\section*{Slope of the modification front and the sticking probability}

A reactant enters a long hole, sticks to the wall and modifies it. The modified fraction $\theta$ of the wall falls from the mouth inwards. For Knudsen diffusion and irreversible Langmuir uptake, the slope of this profile at half coverage is fixed by the hole diameter $d$ and the initial sticking probability $s$:
\begin{equation}
S \equiv \left|\frac{\partial\theta}{\partial x}\right|_{\theta=1/2}
=\frac{\sqrt{6s}}{2d}\,\sqrt{\ln 2-\tfrac12}.
\label{eq:result}
\end{equation}
The numerical factor in front of $\sqrt{s}/d$ is 0.538. A numerical illustration for ozone in a titanium nitride hole follows the derivation.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The hole is a circular cylinder of constant diameter $d$. The coordinate $x$ runs inwards from the mouth at $x=0$. The hole is first taken as unbounded in depth.
\item Molecules collide with the wall and not with each other. They leave the wall by the cosine law, with the thermal speeds of the wall temperature, and keep no memory of their arrival.
\item The wall is bare at $t=0$. A molecule that strikes it reacts with probability $s(1-\theta)$ and is otherwise re-emitted. The reaction is irreversible, and it is the only loss of reactant.
\item At saturation the wall has consumed $N_0$ molecules per unit area, so $\theta$ is the consumed amount divided by $N_0$.
\item The number density $n(x,t)$ of the reactant is held at $n_0$ at the mouth, and it is non-negative and bounded.
\item Sticking is weak, $\sqrt{3s}\ll1$, and the gas is quasi-steady in the sense of equation \eqref{eq:scaled}.
\end{enumerate}

\subsection*{Diffusivity in the hole}

Between two wall collisions a molecule flies along a chord of the cylinder. Let $\alpha$ be the angle between its direction and the hole axis, and let $\varphi$ be the angle between the wall normal and the direction projected onto the cross-section. The projected chord has length $d\cos\varphi$, so the flight length $\ell$ and the axial displacement $z$ are
\begin{equation}
\ell=\frac{d\cos\varphi}{\sin\alpha},\qquad z=d\cos\varphi\,\frac{\cos\alpha}{\sin\alpha}.
\end{equation}
The component of the direction along the normal is $\sin\alpha\cos\varphi$. The cosine law therefore gives the normalised weight
\begin{equation}
\frac{1}{\pi}\,\sin^2\!\alpha\,\cos\varphi\;d\alpha\,d\varphi,
\qquad 0<\alpha<\pi,\quad -\tfrac{\pi}{2}<\varphi<\tfrac{\pi}{2}.
\end{equation}
The two averages needed are
\begin{align}
\langle \ell\rangle&=\frac{d}{\pi}\int_0^{\pi}\!\sin\alpha\,d\alpha\int_{-\pi/2}^{\pi/2}\!\cos^2\!\varphi\,d\varphi=d,\\
\langle z^2\rangle&=\frac{d^2}{\pi}\int_0^{\pi}\!\cos^2\!\alpha\,d\alpha\int_{-\pi/2}^{\pi/2}\!\cos^3\!\varphi\,d\varphi=\frac{2d^2}{3}.
\end{align}

Let $f(c)$ be the Maxwell distribution of speeds $c$, with mean $\bar v=\sqrt{8k_BT/(\pi m)}$. Molecules leaving the wall have speeds weighted by $c f(c)$, because faster molecules cross a surface more often. Their mean inverse speed is $\int f\,dc\big/\int c f\,dc=1/\bar v$. Speed and direction are independent, so the mean flight time is $\langle\ell\rangle/\bar v=d/\bar v$.

Successive axial displacements are independent and have zero mean. After many flights the variance of the position is the number of flights times $\langle z^2\rangle$, and the elapsed time is the same number times $d/\bar v$. The diffusivity is half the variance per unit time:
\begin{equation}
D=\frac{\langle z^2\rangle}{2\,d/\bar v}=\frac{d\,\bar v}{3}.
\label{eq:D}
\end{equation}

\subsection*{Balances for gas and wall}

By kinetic theory, $n\bar v/4$ molecules strike unit wall area per unit time. A fraction $s(1-\theta)$ of them reacts, which gives the wall balance
\begin{equation}
\frac{\partial\theta}{\partial t}=K(1-\theta)\,n,\qquad K=\frac{s\bar v}{4N_0}.
\label{eq:wall}
\end{equation}
A slice of the hole has wall area $\pi d$ and volume $\pi d^2/4$ per unit length, hence a wall area of $4/d$ per unit volume. The gas balance is
\begin{equation}
\frac{\partial n}{\partial t}=D\,\frac{\partial^2 n}{\partial x^2}-\frac{4}{d}\,\frac{\bar v}{4}\,s(1-\theta)\,n .
\label{eq:gas}
\end{equation}
The ratio of the loss coefficient $s\bar v/d$ to $D$ defines an inverse length $\kappa$:
\begin{equation}
\kappa^2=\frac{s\bar v/d}{d\bar v/3}=\frac{3s}{d^2}.
\label{eq:kappa}
\end{equation}
On a bare wall the steady density decays as $e^{-\kappa x}$. The premise $\sqrt{3s}=\kappa d\ll1$ says that this decay is slow on the scale of one flight, which the diffusion description requires.

Now scale the variables as $y=\kappa x$, $\tau=Kn_0t$ and $u=n/n_0$. Since $D\kappa^2=s\bar v/d$, division of equation \eqref{eq:gas} by $n_0 s\bar v/d$ gives
\begin{equation}
\varepsilon\,\frac{\partial u}{\partial\tau}=\frac{\partial^2u}{\partial y^2}-(1-\theta)\,u,
\qquad \varepsilon=\frac{n_0d}{4N_0}.
\label{eq:scaled}
\end{equation}
The parameter $\varepsilon$ is the number of gas molecules in a slice filled to density $n_0$, divided by the number that its wall can consume. The quasi-steady premise is the limit $\varepsilon\to0$. In the original variables it reads
\begin{equation}
\frac{\partial^2n}{\partial x^2}=\kappa^2(1-\theta)\,n .
\label{eq:qs}
\end{equation}

\subsection*{Integration over time}

The two coupled equations reduce to one equation in $x$ alone. Define the scaled local exposure
\begin{equation}
w(x,t)=K\int_0^t n(x,t')\,dt' .
\end{equation}
Equation \eqref{eq:wall} then says $\partial\theta/\partial w=1-\theta$ at fixed $x$. With $\theta=0$ at $w=0$ its solution is
\begin{equation}
\theta=1-e^{-w},\qquad w=-\ln(1-\theta).
\label{eq:thetaw}
\end{equation}
Multiply equation \eqref{eq:qs} by $K$ and integrate over time. The left side becomes $\partial^2w/\partial x^2$. On the right side $K(1-\theta)n$ is $\partial\theta/\partial t$ by equation \eqref{eq:wall}, and its time integral is $\theta$, because the wall was bare at the start. Hence
\begin{equation}
\frac{\partial^2w}{\partial x^2}=\kappa^2\left(1-e^{-w}\right).
\label{eq:w}
\end{equation}
Time enters this equation only as a label. No travelling front has been assumed.

\subsection*{Conditions deep in the hole}

By equation \eqref{eq:qs}, $n$ is a convex function of $x$. A convex function that is bounded on a half-line cannot increase, so $n\le n_0$ and $0\le w\le Kn_0t$. By equation \eqref{eq:w}, $w$ is convex as well, so it does not increase with $x$ and tends to a limit $w_\infty\ge0$.

If $w_\infty$ were positive, the second derivative of $w$ would stay above $\kappa^2(1-e^{-w_\infty})>0$ for all $x$. The slope would then grow without bound, which contradicts the boundedness of $w$. Therefore $w\to0$. The slope $\partial w/\partial x$ is non-positive and non-decreasing, and it must tend to zero too, since a negative limit would drive $w$ below zero.

\subsection*{The fixed shape}

Multiply equation \eqref{eq:w} by $\partial w/\partial x$. Both sides are then derivatives with respect to $x$:
\begin{equation}
\frac{\partial}{\partial x}\left[\frac12\left(\frac{\partial w}{\partial x}\right)^2\right]
=\kappa^2\frac{\partial}{\partial x}\left(w+e^{-w}\right).
\end{equation}
Integrate from $x$ to infinity, where $w=0$ and $\partial w/\partial x=0$. The negative root applies because $w$ does not increase with $x$:
\begin{equation}
\frac{\partial w}{\partial x}=-\kappa F(w),\qquad F(w)=\sqrt{2\left(w+e^{-w}-1\right)} .
\label{eq:first}
\end{equation}
From equation \eqref{eq:thetaw}, $\partial\theta/\partial x=e^{-w}\,\partial w/\partial x$ and $w+e^{-w}-1=-\ln(1-\theta)-\theta$. This gives the slope at every coverage:
\begin{equation}
\frac{\partial\theta}{\partial x}=-\kappa(1-\theta)\sqrt{2g(\theta)},\qquad g(\theta)=-\ln(1-\theta)-\theta .
\label{eq:slope}
\end{equation}
The right side contains neither $t$ nor $x$. Profiles at different times are therefore the same curve shifted along the hole, and the mouth cuts this curve at $w(0,t)=Kn_0t$. Half coverage means $w=\ln2$, so it lies inside the hole once $Kn_0t>\ln2$. Integration of equation \eqref{eq:first} from the mouth gives its depth $X$:
\begin{equation}
\kappa X(t)=\int_{\ln2}^{Kn_0t}\frac{dw}{F(w)} .
\label{eq:X}
\end{equation}

The gas density belonging to this solution provides a check. The position of a given $w$ obeys $\kappa x=\int_w^{w_0}dw'/F(w')$ with $w_0=Kn_0t$. Differentiation with respect to $t$ at fixed $x$ gives $(\partial w/\partial t)/F(w)=Kn_0/F(w_0)$, and since $\partial w/\partial t=Kn$,
\begin{equation}
n=n_0\,\frac{F(w)}{F(w_0)} .
\end{equation}
This equals $n_0$ at the mouth. Acting on a function of $w$, $\partial/\partial x$ is $-\kappa F\,d/dw$. Because $F\,dF/dw=1-e^{-w}$, two such derivatives turn $F$ into $\kappa^2e^{-w}F$. Equation \eqref{eq:qs} is thus satisfied.

\subsection*{Slope at half coverage}

At $\theta=\tfrac12$, $g=\ln2-\tfrac12$. With $\kappa=\sqrt{3s}/d$, equation \eqref{eq:slope} gives
\begin{equation}
S=\frac{\sqrt{3s}}{d}\cdot\frac12\cdot\sqrt{2\left(\ln2-\tfrac12\right)}
=\frac{\sqrt{6s}}{2d}\sqrt{\ln2-\tfrac12},
\end{equation}
which is equation \eqref{eq:result}. Solved for the sticking probability it reads
\begin{equation}
s=\frac{2\,d^2S^2}{3\left(\ln2-\frac12\right)} .
\label{eq:inverse}
\end{equation}
The pressure, the molecular mass, the exposure time and $N_0$ have all dropped out. The profile must be normalised to the saturated wall, because $S$ is a slope of $\theta$. Small relative errors add as $\delta s/s=2\,\delta S/S+2\,\delta d/d$.

The slope must also be read at the stated coverage. The square of the slope is proportional to $(1-\theta)^2g$, and $dg/d\theta=\theta/(1-\theta)$, so its derivative is proportional to
\begin{equation}
\theta-2g(\theta)=3\theta+2\ln(1-\theta).
\end{equation}
This function is concave, vanishes at $\theta=0$ and rises there. It therefore has one further zero, where it changes from positive to negative and the front is steepest. That zero lies at $\theta=$ 0.583, and the slope there is 1.02 times $S$.

\subsection*{A hole with a closed end}

Let the hole end at $x=L$, and let the end face consume no reactant. Then $\partial n/\partial x=0$ at $L$ at all times, and hence $\partial w/\partial x=0$ there. Equation \eqref{eq:w} still holds. Integrating its product with $\partial w/\partial x$ from $x$ to $L$ gives
\begin{equation}
\left(\frac{\partial w}{\partial x}\right)^2=2\kappa^2\left[g(\theta)-g(\theta_L)\right],
\end{equation}
where $\theta_L$ is the coverage at the closed end. For $\theta_L<\tfrac12$ the slope at half coverage becomes
\begin{equation}
S_L=S\,\sqrt{1-\frac{g(\theta_L)}{\ln2-\frac12}} .
\label{eq:finite}
\end{equation}
A hole counts as very deep when $g(\theta_L)\ll\ln2-\tfrac12$. This can be checked on the profile itself, from the coverage at the end.

\subsection*{Numerical illustration: ozone in a titanium nitride hole}

Consider a model hole of diameter 150 nm with titanium nitride walls that ozone oxidises, with an assumed initial sticking probability of 0.0001. The numbers that follow are those of the model.

\begin{itemize}
\item \textbf{Length scale.} Equation \eqref{eq:kappa} gives $1/\kappa=$ 8.66 µm, and $\kappa d=$ 0.0173, so the density changes little over one diameter.
\item \textbf{Slope.} Equation \eqref{eq:result} gives $S=$ 0.0359 per µm. The tangent at half coverage would run from $\theta=1$ to $\theta=0$ over $1/S=$ 27.9 µm.
\item \textbf{Chord instead of tangent.} Integrating equation \eqref{eq:slope} places the coverages $\tfrac34$ and $\tfrac14$ a distance of 15.2 µm apart. The mean slope between them, put into equation \eqref{eq:inverse}, would return 0.841 times the true $s$. The tangent is therefore the quantity to use.
\end{itemize}

The position of the front needs further inputs. Take an ozone pressure of 10 Pa at the mouth, a temperature of 500 K, a molecular mass of 48 amu and an assumed capacity $N_0$ of 10 molecules per nm$^2$. The mean speed is 470 m/s, and $Kn_0=$ 1.70 per second. After 30 s the exposure at the mouth is $w_0=$ 51.0, which exceeds $\ln2$, and equation \eqref{eq:X} puts half coverage at a depth of 85.2 µm. The quasi-steady parameter $\varepsilon$ is 5.43 parts per million.

The depth $x$ at which a given coverage $\theta$ is found is plotted against $\theta$ after 10, 20 and 30 s, with $d=$ 150 nm, $s=$ 0.0001, an ozone pressure of 10 Pa, a temperature of 500 K and $N_0=$ 10 molecules per nm$^2$ held fixed. The curves differ only by a vertical shift, so at half coverage they all have the same slope, $-1/S$ in these axes. The shift over equal times becomes smaller as the front moves inwards.

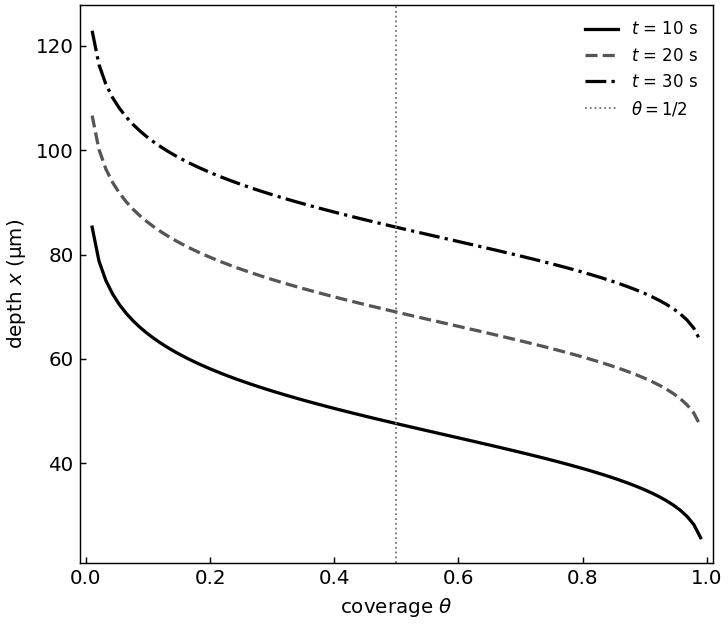

Finally, let the hole be closed, with an assumed end coverage of 0.05. Equation \eqref{eq:finite} then lowers the slope by 0.335 percent, and equation \eqref{eq:inverse} would underestimate $s$ by 0.670 percent.